## Question

In LiH, each change below is made separately. Predict the sign and then the size of the response in the mean-square displacement $\langle u_x^2\rangle$ along one Cartesian axis. The start is $^7$Li$^1$H at 600 K.

1. H is replaced by D: response of the hydrogen site.
2. The same replacement: response of the Li site.
3. The temperature is raised to 800 K: response of the relative H–D difference.
4. All force constants are multiplied by 1.1: response of the H site.

## Solution

**Premises.** The crystal is harmonic, and isotope exchange leaves the force-constant matrix $\Phi$ unchanged. For site $\kappa$ with mass $M$, let $\langle\cdot\rangle$ over frequencies denote the average weighted by the squared $x$ component of the eigenvectors at that site. Then

$$\langle u_x^2\rangle=\frac{\hbar}{2M}\left\langle\frac{\coth(\hbar\omega/2kT)}{\omega}\right\rangle .$$

For $\hbar\omega<2\pi kT$, use $\coth x=1/x+x/3-x^3/45+\dots$ The dynamical matrix $D=M^{-1/2}\Phi M^{-1/2}$ gives $\langle\omega^{-2}\rangle=M[\Phi^{-1}]_{\kappa\kappa}$ and $\langle\omega^2\rangle=\Phi_{\kappa\kappa}/M$. Hence

$$\langle u_x^2\rangle=kT[\Phi^{-1}]_{\kappa\kappa}+\frac{\hbar^2}{12MkT}-\frac{\hbar^4\Phi_{\kappa\kappa}}{6!\,M^2(kT)^3}+\dots$$

The first term contains no mass.

### Reasoning

1. The positive second term shrinks as $1/M$, so the leading response is **negative**.
2. Through $T^{-3}$ no partner mass appears: **zero** response. The next term, $\hbar^6\langle\omega^4\rangle/[6\cdot7!\,M(kT)^5]$, contains $(D^2)_{\kappa\kappa}$ and thus the neighbours' masses. A heavier partner lowers it.
3. The leading H–D difference varies as $1/T$ and the classical amplitude as $T$. The relative difference **shrinks**, as $T^{-2}$ at leading order.
4. The first term falls, the second stays and the third becomes more negative: **negative**.

### Calculation

Assume a model with equal nearest-neighbour springs $f$, the same for each Cartesian component. Then $\Phi_{\kappa\kappa}=6f$, and the optical frequency at zero wavevector obeys $\bar\omega^2=6f/\mu$, with $\mu$ the reduced mass of Li and H. Assume also $\bar\omega^2=(2\omega_{TO}^2+\omega_{LO}^2)/3$, with the compiled wavenumbers 592.41 and 1120.11 cm$^{-1}$ (arXiv:2311.05107) assigned to $^7$Li$^1$H. This gives $f=$ 5.64 N/m.

The springs form a simple cubic lattice, so Watson's integral gives $[\Phi^{-1}]_{\kappa\kappa}=W/(6f)$, where

$$W=\frac{1}{\pi^3}\int_0^\pi\!\!\int_0^\pi\!\!\int_0^\pi\frac{3\,dx\,dy\,dz}{3-\cos x-\cos y-\cos z}$$

has the value 1.516. With three terms, the starting H value is 0.0434 Å$^2$, of which 0.0371 Å$^2$ is classical.

| Change | Response in the model |
|---|---|
| 1. H → D, hydrogen site | −7.06 % |
| 2. H → D, Li site | 0 through $T^{-3}$ |
| 3. 600 → 800 K | H–D difference goes from −7.06 % to −4.40 % |
| 4. Springs × 1.1, H site | −7.85 % |

For change 2, each of the six hydrogen neighbours adds $f^2/(M_{Li}M_H)$ to $(D^2)_{\kappa\kappa}$ at the Li site, with $M_D$ in place of $M_H$ after the exchange. This gives the $T^{-5}$ contribution

$$\Delta\langle u_x^2\rangle_{Li}=\frac{\hbar^6f^2}{7!\,M_{Li}^2(kT)^5}\left(\frac1{M_D}-\frac1{M_H}\right),$$

which is −1.3 parts per million of the Li value.

In change 4 the classical term alone would change by −9.09 %. The response is weaker because the second term does not depend on $f$.

The H and D curves both lie above their common classical line, H higher than D, and close in on it and on each other as the temperature rises. Plotted is $\langle u_x^2\rangle$ at the hydrogen site from the three-term expansion, with the springs held at $f=$ 5.64 N/m.

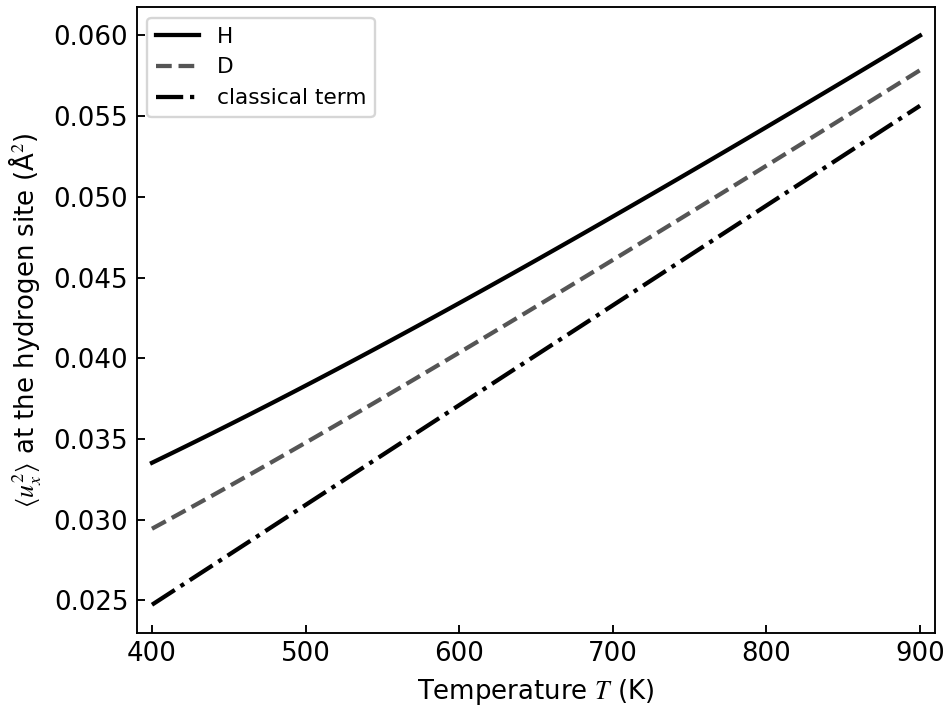

### Effective Debye temperature

Let $\Theta_M(T)$ be the Debye temperature that reproduces $\langle u_x^2\rangle$. A Debye spectrum with cutoff $\omega_D$ has $\langle\omega^{-1}\rangle=3/(2\omega_D)$ and $\langle\omega^{-2}\rangle=3/\omega_D^2$. Therefore $\Theta_M$ runs from

$$\Theta(-1)=\frac{3\hbar}{2k\langle\omega^{-1}\rangle}\ (T=0)\quad\text{to}\quad\Theta(-2)=\frac{\hbar}{k}\sqrt{\frac{3}{\langle\omega^{-2}\rangle}}\ (T\to\infty).$$

Replacing H by D multiplies the site's $\Theta(-2)$ by $\sqrt{M_H/M_D}$, from 1530 to 1080 K in the model, while the classical amplitude stays the same.